# The source band edge and the tunnelling crossover length

**Problem.** Tunnelling through a parabolic barrier multiplies a transistor's thermionic current by $x/\sin x$. Locate the assumption that the source supplies electrons at arbitrarily low energy, derive the first correction when it is dropped, and evaluate it for a model black phosphorus channel.

## 1. Premises

The longitudinal energy $E$ is measured from the source band edge. The barrier is $V(y)=E_b(1-4y^2/L^2)$, with base length $L$ taken as the gate length. Transport is ballistic in a parabolic band of mass $m$; the source obeys Boltzmann statistics at temperature $T$, and the drain injects nothing. Transverse motion separates and cancels from current ratios. At each supplied energy we adopt Kemble's transmission for the infinitely extended parabola,

$$\mathcal T(E)=\frac1{1+e^{-2\pi(E-E_b)/\hbar\omega}},\qquad \omega=\frac{\sqrt{8E_b/m}}{L}.$$

Define $u=(E-E_b)/kT$, $b=E_b/kT$, $x=\hbar\omega/2kT$ and

$$s=\frac{\pi}{x}=\frac{L}{L_c},\qquad L_c=\frac{\hbar\sqrt{2E_b/m}}{\pi kT}.$$

The current divided by the classical thermionic current is

$$\Gamma=\int_{u_0}^{\infty}\frac{e^{-u}\,du}{1+e^{-su}},$$

where $u_0$ marks the lowest supplied energy. Tunnelling is said to overtake thermionic leakage when the excess $\Gamma-1$ reaches 1.

## 2. Where the assumption enters

It sets $u_0=-\infty$. Substituting $t=e^{-su}$ gives Euler's integral,

$$\Gamma_0=\frac1s\int_0^\infty\frac{t^{1/s-1}}{1+t}\,dt=\frac{x}{\sin x},\qquad s>1.$$

As $u\to-\infty$ the integrand in $u$ behaves as $e^{(s-1)u}$, so the integral diverges for $L\le L_c$. The crossover $\Gamma_0=2$ lies at $x_*=$ 1.895, that is, at $L_*=\pi L_c/x_*$.

## 3. First correction

The source has no states below $E=0$, so $u_0=-b$. For $s>1$, write $\Gamma=\Gamma_0-\Delta$, put $v=-u$ and expand in a geometric series:

$$\Delta=\int_b^\infty\frac{e^{-(s-1)v}}{1+e^{-sv}}\,dv=\sum_{n=1}^\infty(-1)^{n-1}\frac{e^{-(ns-1)b}}{ns-1}.$$

Keeping the first term,

$$\boxed{\Gamma\simeq\frac{x}{\sin x}-\Delta_1,\qquad \Delta_1=\frac{e^{-(s-1)b}}{s-1}.}$$

The terms alternate and decrease, so the error is below $e^{-(2s-1)b}/(2s-1)$.

As $s\to1$, $\Gamma_0=1/(s-1)+O(s-1)$ and $\Delta_1=1/(s-1)-b+O(s-1)$. The poles cancel, leaving $b$; direct integration at $s=1$ gives $\ln(1+e^b)$. For $s\le1$, the logarithmic derivative of the integrand of $\Gamma$, $-1+s/(1+e^{su})$, is negative. The current per unit energy then peaks at the band edge: this is deep tunnelling.

Since $d\Gamma_0/d\ln L=-\Gamma_0(1-x\cot x)$, linearising $\Gamma_0-\Delta_1=2$ about $L_*$ gives the crossover shift

$$\frac{\delta L}{L_*}=-\frac{\Delta_1(L_*)}{2(1-x_*\cot x_*)}.$$

## 4. Size

Take $T=$ 300 K, an assumed barrier $E_b=$ 0.3 eV, and an assumed mass of 0.15 free-electron masses representing the light direction of black phosphorus. The results belong to this model: $b=$ 11.6, $L_c=$ 6.80 nm and $L_*=$ 11.3 nm.

| $L/L_c$ | $L$ (nm) | $\Gamma_0$ | $\Gamma_0-\Delta_1$ | $\Delta_1/\Gamma_0$ (%) |
|---|---|---|---|---|
| 1.05 | 7.14 | 20.07 | 8.879 | 56 |
| 1.2 | 8.16 | 5.236 | 4.745 | 9.4 |
| 1.66 | 11.3 | 2 | 1.999 | 0.037 |

The band edge shortens the crossover length by 0.0025 nm, less than a thousandth of $L_*$. At $L/L_c=$ 1.05 it removes more than half of the uncorrected current, and at $L_c$ it replaces the divergence by $\Gamma=$ 11.6.

The plot below shows $\Gamma_0$ and $\Gamma_0-\Delta_1$ against $L/L_c$ for $E_b=$ 0.3 eV and $T=$ 300 K, that is, $b=$ 11.6. As $L$ falls towards $L_c$, $\Gamma_0$ grows without bound, while the corrected ratio approaches the finite value $\ln(1+e^b)$. At longer gates the curves merge, and they are indistinguishable where they cross $\Gamma=2$ at $L_*/L_c=$ 1.66.

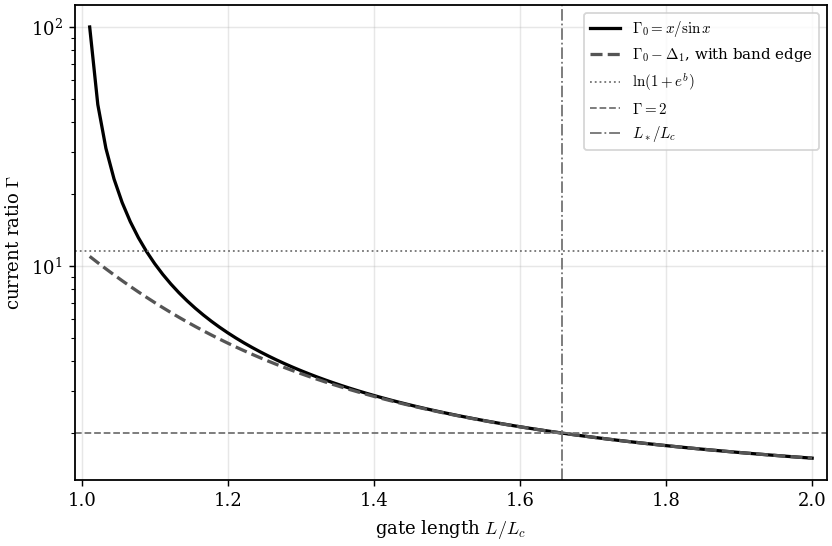

